# Dendrite bridging time from the anion-drift law

**The statement.** In a dilute binary electrolyte at high current, the front of a growing metal deposit keeps pace with the receding anions: its speed is $v=\mu_aE_b$, where $\mu_a$ is the anion mobility and $E_b$ the field in the bulk liquid. For a constant voltage $V$ dropped uniformly over the remaining gap and a perfectly conducting deposit, a gap $L$ is bridged in the time

$$t_b=\frac{L^2}{2\mu_aV}.$$

The comments below take this statement phrase by phrase.

### 1. Before the first phrase: the premises

- **P1, geometry.** The two wires are parallel plane electrodes. The cathode lies at $x=0$ with potential zero, the anode at $x=L$ with potential $V>0$. All quantities are averages over planes of constant $x$. The liquid is at rest and has a uniform temperature $T$.
- **P2, electrolyte.** The liquid holds one fully dissociated salt of singly charged ions, at an initial number density $n_0$ of each kind. The ions drift and diffuse independently, with constant mobilities $\mu_c$ (cations) and $\mu_a$ (anions). A mobility is a drift speed per unit field and is positive for both signs of charge. The Einstein relation gives $D_c=\mu_cV_T$ and $D_a=\mu_aV_T$, with $V_T=k_BT/e$ and $e$ the elementary charge.
- **P3, neutrality.** Outside a space-charge zone at the tips of the deposit, treated in comment 6, the two ion densities have a common value $n(x,t)$.
- **P4, reactions.** The anode dissolves and supplies cations, and the deposit grows by reducing them. Anions react nowhere and cross neither electrode.
- **P5, deposit.** The deposit is an open network of perfectly conducting branches joined to the cathode. Its own volume is set to zero, and its density is not prescribed. It ends at a plane front $x=s(t)$, behind which the field vanishes. Once the salt at the cathode has run out, the front reduces every cation that reaches it.
- **P6, quasi-steady front.** The concentration profile next to the front has the steady shape that belongs to the momentary speed $v=ds/dt$. Beyond this layer lies a bulk region with $n=n_0$.
- **P7, uniform drop.** The voltage is constant and falls uniformly over the remaining gap $\ell=L-s$. In this voltage balance the layers at the front and at the anode are given zero thickness and zero voltage. Growth starts at $t=0$ from $s=0$.

P1 to P6 lead to the speed law. P7 turns that law into a time.

### 2. At "dilute binary electrolyte": the field drops out of the salt equation

Let $\phi$ be the potential and define $E=\partial\phi/\partial x$. With this sign, positive $E$ means a field pointing from anode to cathode. Cations then drift toward smaller $x$ and anions toward larger $x$. Writing a prime for $\partial/\partial x$, the Nernst–Planck fluxes along $+x$ are

$$N_c=-D_cn'-\mu_cnE,\qquad N_a=-D_an'+\mu_anE. \tag{1}$$

The current density, counted positive toward the cathode, is

$$J=e(N_a-N_c)=e\left[(\mu_a+\mu_c)nE+(D_c-D_a)n'\right]. \tag{2}$$

Each ion obeys a continuity equation, $\partial n/\partial t=-N_c'=-N_a'$. Subtracting the two gives $J'=0$, so the current density is the same at every plane of the neutral liquid.

Solve (2) for $nE$ and insert the result in (1). With the transference numbers $f_a=\mu_a/(\mu_a+\mu_c)$ and $f_c=1-f_a$, the fluxes become

$$N_a=-Dn'+f_a\frac{J}{e},\qquad N_c=-Dn'-f_c\frac{J}{e}, \tag{3}$$

where the salt diffusivity is

$$D=f_cD_a+f_aD_c=2f_c\mu_aV_T. \tag{4}$$

The last form uses $f_a\mu_c=f_c\mu_a$. Since $J'=0$, either continuity equation now reads

$$\frac{\partial n}{\partial t}=Dn''. \tag{5}$$

Equation (5) has no drift term. A drift speed can therefore enter the motion of the front through the boundary conditions alone. In the bulk, where $n=n_0$ and $n'=0$, equation (2) reduces to Ohm's law, and the anion flux takes a simple form:

$$J=en_0(\mu_a+\mu_c)E_b,\qquad f_a\frac{J}{e}=n_0\mu_aE_b. \tag{6}$$

### 3. At "high current": high compared with what

At switch-on the liquid is uniform and the field is $E_0=V/L$. Let $J_0$ be the corresponding current density from (6), and let $v_0=\mu_aE_0$. To find the meaning of "high", ask whether a cathode that stays at $x=0$ could carry $J_0$ in a steady state.

In a steady state $N_a$ is independent of $x$. It vanishes at the electrodes by P4, so it vanishes throughout. Equations (3) and (6) then give $Dn'=n_0v_0$. The profile is linear, and conservation of anions fixes its mean at $n_0$:

$$n(x)=n_0\left[1+\frac{v_0}{D}\left(x-\frac L2\right)\right].$$

At the cathode $n(0)=n_0(1-P/2)$, with the Péclet number

$$P=\frac{v_0L}{D}=\frac{\mu_aV}{D}=\frac{V}{2f_cV_T}. \tag{7}$$

A density cannot be negative. For $P>2$, then, no neutral steady state with a fixed cathode carries $J_0$. "High current" means $P\gg2$. By (7) this is a condition on the voltage, and it contains neither the gap nor the concentration.

The time needed to exhaust the salt follows from (5) on the half-space $x>0$, with the current held at $J_0$. The conditions are $n=n_0$ at $t=0$ and $Dn'=n_0v_0$ at $x=0$. Differentiation confirms the solution

$$n=n_0-\frac{n_0v_0}{D}\left[2\sqrt{\frac{Dt}{\pi}}\,e^{-x^2/4Dt}-x\,\operatorname{erfc}\frac{x}{2\sqrt{Dt}}\right].$$

At the cathode this is $n_0[1-2v_0\sqrt{t/(\pi D)}]$, which reaches zero at Sand's time

$$t_S=\frac{\pi D}{4v_0^2}. \tag{8}$$

### 4. At "keeps pace with the receding anions": a conservation law

Take a slab bounded by two planes that move with the front, one inside the deposit and one in the bulk. By P6 the number of anions in the slab is stationary. The anion fluxes through its two faces, measured relative to those faces, must therefore be equal.

At the bulk face the relative flux is $n_0(\mu_aE_b-v)$. For the rear face, allow for the moment a uniform residual salt density $n_r<n_0$ between the branches. There is neither field nor gradient there, so these anions are at rest and their relative flux is $-n_rv$. Equating the two fluxes gives

$$n_0(\mu_aE_b-v)=-n_rv,\qquad v=\frac{\mu_aE_b}{1-n_r/n_0}. \tag{9}$$

Because $n_r\ge0$, a steady front cannot be slower than the anions. A faster front would overtake anions and leave them among the branches, where neutrality would require an equal density of cations. P5 lets no cation pass the front, so $n_r=0$ and

$$\boxed{v=\mu_aE_b.} \tag{10}$$

The anions of the bulk and the front thus move at the same speed, and the distance between them stays constant. The law contains the mobility of the ion that takes no part in the reaction, because that ion has no sink and must be moved out of the way.

### 5. At "the front": the layer that travels with it

Let $\xi=x-s$ be the distance ahead of the front, and let the neutral liquid extend down to $\xi=0$, where $n=0$. In a steady profile the relative anion flux $N_a-vn$ is independent of $\xi$, and by comment 4 its value is zero. Equations (3), (6) and (10) turn this into

$$Dn'=v(n_0-n),$$

with the solution

$$n=n_0\left(1-e^{-v\xi/D}\right). \tag{11}$$

A depleted layer of thickness $\delta=D/v$ is pushed ahead of the tips.

To find the field in this layer, write the same zero-flux condition with (1): $-D_an'+\mu_anE-vn=0$. Division by $\mu_an$ gives

$$E=E_b+V_T\frac{n'}{n}. \tag{12}$$

Integrate from a plane where $n=n_1$ out into the bulk. The voltage in excess of the uniform-field value is

$$\Delta\phi=V_T\ln\frac{n_0}{n_1}. \tag{13}$$

Each factor of ten in depletion costs $V_T\ln10$. Since (13) diverges as $n_1\to0$, a finite voltage cannot support the neutral profile all the way to the tips. This is the reason for the space-charge zone admitted in P3.

### 6. Again at "keeps pace": how far the front can lag

Suppose the front falls behind, leaving a zone $0<\xi<w$ without anions. Treat this zone as quasi-static, with permittivity $\varepsilon$, and let cations of density $n_c$ carry the current across it by drift alone. The current and Gauss's law, with the sign of $E$ fixed in comment 2, are

$$J=e\mu_cn_cE,\qquad \varepsilon E'=-en_c.$$

Eliminating $n_c$ gives $(E^2)'=-2J/(\varepsilon\mu_c)$. Since $E^2\ge0$ at the outer edge $\xi=w$, integration yields

$$E\ge\sqrt{\frac{2J(w-\xi)}{\varepsilon\mu_c}}.$$

A second integration bounds the voltage $U$ across the zone:

$$U\ge\sqrt{\frac{8Jw^3}{9\varepsilon\mu_c}}.$$

This voltage cannot exceed $V$. While the current density is $J_0$, the lag therefore obeys $w\le w_*$, where

$$\frac{w_*}{L}=\left(\frac{9f_c\,\varepsilon V}{8en_0L^2}\right)^{1/3}. \tag{14}$$

When $w_*\ll L$, a front that carries this current is tied to the anions to within a small part of the gap.

### 7. At "deposit": where the cation mobility goes

The cations supply the metal, yet $\mu_c$ is absent from (10). Their balance shows what it controls. They cross the bulk face of the moving slab toward the front at the rate

$$n_0(\mu_cE_b+v)=n_0(\mu_c+\mu_a)E_b=\frac Je$$

per unit area, and each becomes a metal atom. If the deposit holds $n_m$ atoms per unit volume of the gap, then $n_mv=J/e$. With (6) and (10),

$$n_m=n_0\left(1+\frac{\mu_c}{\mu_a}\right)=\frac{n_0}{f_a}. \tag{15}$$

A larger cation mobility gives a larger current and a denser deposit at an unchanged front speed.

If one metal atom occupies the volume $\Omega$, the branches fill the fraction $n_0\Omega/f_a$ of the space behind the front. P5 sets this fraction to zero. A compact layer fed by the same current would advance at $J\Omega/e$, which is that same fraction of $v$. For $n_0\Omega\ll f_a$ a compact layer thus cannot keep pace, and the deposit must be open.

### 8. At "perfectly conducting" and "dropped uniformly": the factor of two

A perfect conductor carries the cathode potential out to the front, so the full voltage lies across the remaining gap. P7 then gives $E_b=V/\ell$. Since $d\ell/dt=-v$, equation (10) becomes

$$\frac{d\ell}{dt}=-\frac{\mu_aV}{\ell}. \tag{16}$$

Multiply by $2\ell$ and integrate from $\ell=L$ at $t=0$:

$$\ell^2=L^2-2\mu_aVt. \tag{17}$$

The bridge is complete when $\ell=0$. Under P1 to P7, the bridging time is therefore

$$\boxed{t_b=\frac{L^2}{2\mu_aV}.} \tag{18}$$

An anion crossing the whole gap in the initial field would need $L/v_0=2t_b$. The front takes half as long because its advance shortens the gap and raises the field. The time per unit advance, $1/v=\ell/(\mu_aV)$, falls linearly with $\ell$ from $1/v_0$ to zero, so its mean over the path is $1/(2v_0)$.

The integration from (16) to (17) gives the time at which the front reaches each plane $x$, plotted here at constant voltage beside the time $x/v_0$ for an anion in the initial field; in units of $L$ and $t_b$, neither curve depends on any parameter. The two start with the same slope, but the curve of the front flattens as the shrinking gap raises the field. It reaches the anode at $t_b$, while the straight line arrives at $2t_b$.

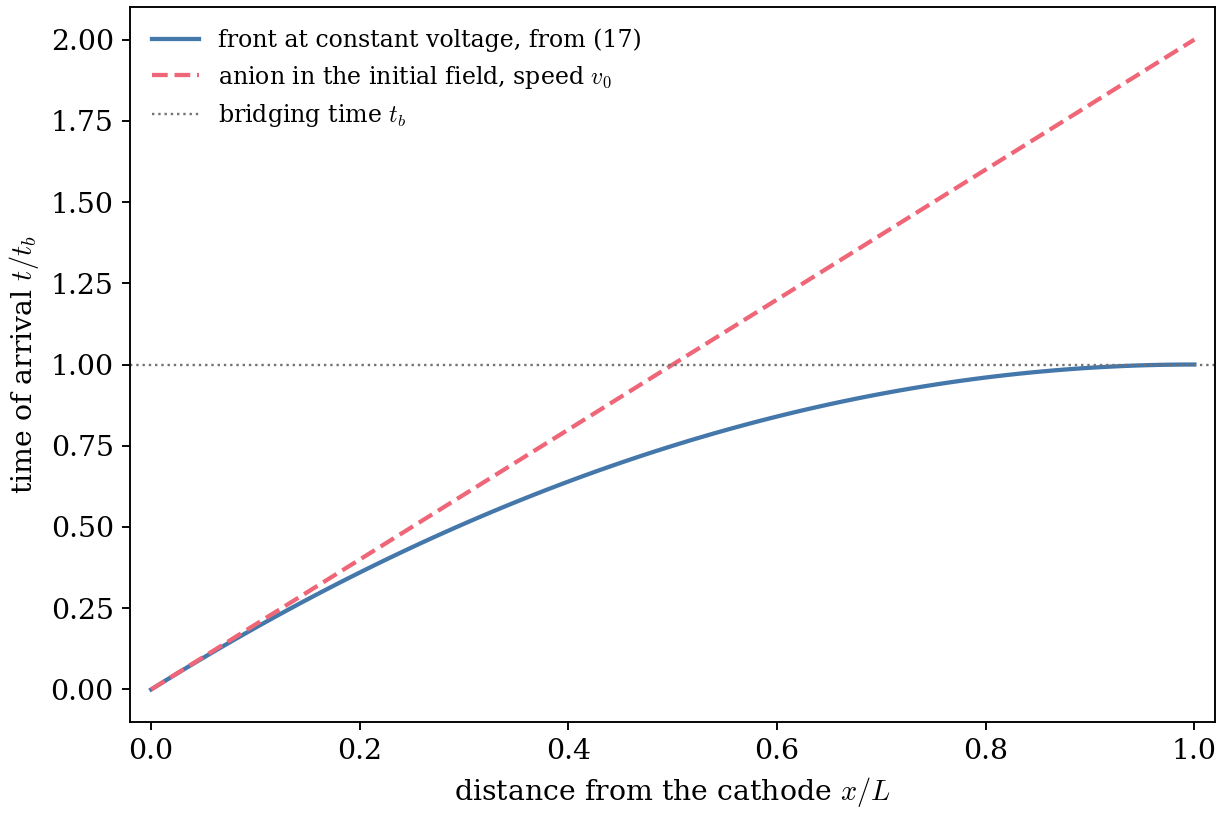

The salt density has cancelled as well. By (6) and (15), it multiplies the rate of metal supply and the amount of metal needed by the same factor.

### 9. At "is bridged": the current on the way

Equations (17) and (18) give $\ell=L\sqrt{1-t/t_b}$. Field, speed and current are each proportional to $1/\ell$, so

$$\frac{v}{v_0}=\frac{J}{J_0}=\frac{1}{\sqrt{1-t/t_b}}. \tag{19}$$

The first half of the gap takes $3t_b/4$. The current reaches $k$ times its initial value at $t=t_b(1-1/k^2)$, so a failure time defined by a current threshold tends to $t_b$ as the threshold is raised.

The current (19) diverges at $t_b$, but the charge passed per unit area is finite:

$$Q=\int_0^{t_b}J\,dt=2J_0t_b=\frac{en_0L}{f_a}=en_mL. \tag{20}$$

This is the charge that Faraday's law requires to fill the gap with a deposit of density (15).

### 10. Back at P6 and P7: the scales they set to zero

*Start-up.* Dividing (8) by (18) gives $t_S/t_b=\pi/(2P)$.

*The layer at the front.* Its thickness relative to the remaining gap is $\delta/\ell=D/(\mu_aV)=1/P$ throughout the growth. Its diffusion time is $\delta^2/D=D/v^2$, while (16) shows that the speed changes on the time scale $v/(dv/dt)=\ell/v$. The ratio of these two times is again $1/P$. The separation of time scales expressed by P6 thus follows from the high-current condition.

*The layer at the anode.* The anions swept out of the deposit collect at the anode, where newly dissolved cations neutralise them. They arrive at the rate $n_0v$ per unit area, so a shortening of the gap by $d\ell$ delivers the amount $n_0\,d\ell$. Let this excess salt spread by (5) into a half-space. A portion delivered at time $t$ then has, at $t_b$, the mean-square distance $2D(t_b-t)$ from the anode. By (17), $t_b-t=t_b\ell^2/L^2$. Averaging over all portions gives the mean-square thickness

$$d_A^2=\frac1L\int_0^L2Dt_b\frac{\ell^2}{L^2}\,d\ell=\frac{2Dt_b}{3}=\frac{L^2}{3P}. \tag{21}$$

The ratios $t_S/t_b$, $\delta/\ell$ and $d_A/L$ all vanish as $P\to\infty$. The last does so most slowly, as $P^{-1/2}$.

*Interface voltages.* If P7 is changed so that the interfaces take a constant voltage $V_i<V$, the bulk field is $(V-V_i)/\ell$. The same integration then gives (18) with $V-V_i$ in place of $V$.

### 11. Numbers: silver traces with nitrate anions

Two silver traces, idealised as in P1, are 200 µm apart and held at 5 V. The temperature is 300 K. The liquid between them is a model electrolyte standing for silver nitrate solution, with these assumed parameters:

- anion (nitrate) mobility $\mu_a$ = 7 × 10⁻⁸ m²/(V s);
- cation (silver) mobility $\mu_c$ = 6 × 10⁻⁸ m²/(V s);
- salt density $n_0$ = 10¹⁸ cm⁻³;
- relative permittivity 80;
- volume per deposited atom $\Omega$ = 0.02 nm³.

The results that follow are those of this model.

The anion transference number is $f_a$ = 0.538, and (4) gives $D$ = 1.67 × 10⁻⁹ m²/s. The Péclet number (7) is $P$ = 210, more than fifty times the threshold value 2. The scales set to zero in the premises are:

| Quantity | Source | Value | Relative size |
|---|---|---|---|
| Sand's time $t_S$ | (8) | 0.428 ms | 0.00750 of $t_b$ |
| Initial depleted layer $D/v_0$ | (11) | 0.955 µm | 0.00477 of $L$ |
| Voltage per factor of ten in depletion | (13) | 59.5 mV | 0.0119 of $V$ |
| Bound on the lag $w_*$ | (14) | 1.32 µm | 0.00660 of $L$ |
| Anode layer $d_A$ | (21) | 7.98 µm | 0.0399 of $L$ |

Each relative size is below one twentieth, and that of the anode layer is the largest. By (15) the deposit holds 1.86 × 10¹⁸ atoms per cm³, so its branches fill a volume fraction of 3.7 × 10⁻⁵.

The initial field is $E_0$ = 25 kV/m. It drives a current density $J_0$ = 521 A/m² and starts the front at $v_0$ = 1.75 mm/s. The front reaches the middle of the gap after 42.9 ms, by which time its speed and the current have doubled. After a total charge of 59.5 C/m² has passed, it meets the anode at the bridging time (18), $t_b$ = **57.1 ms**.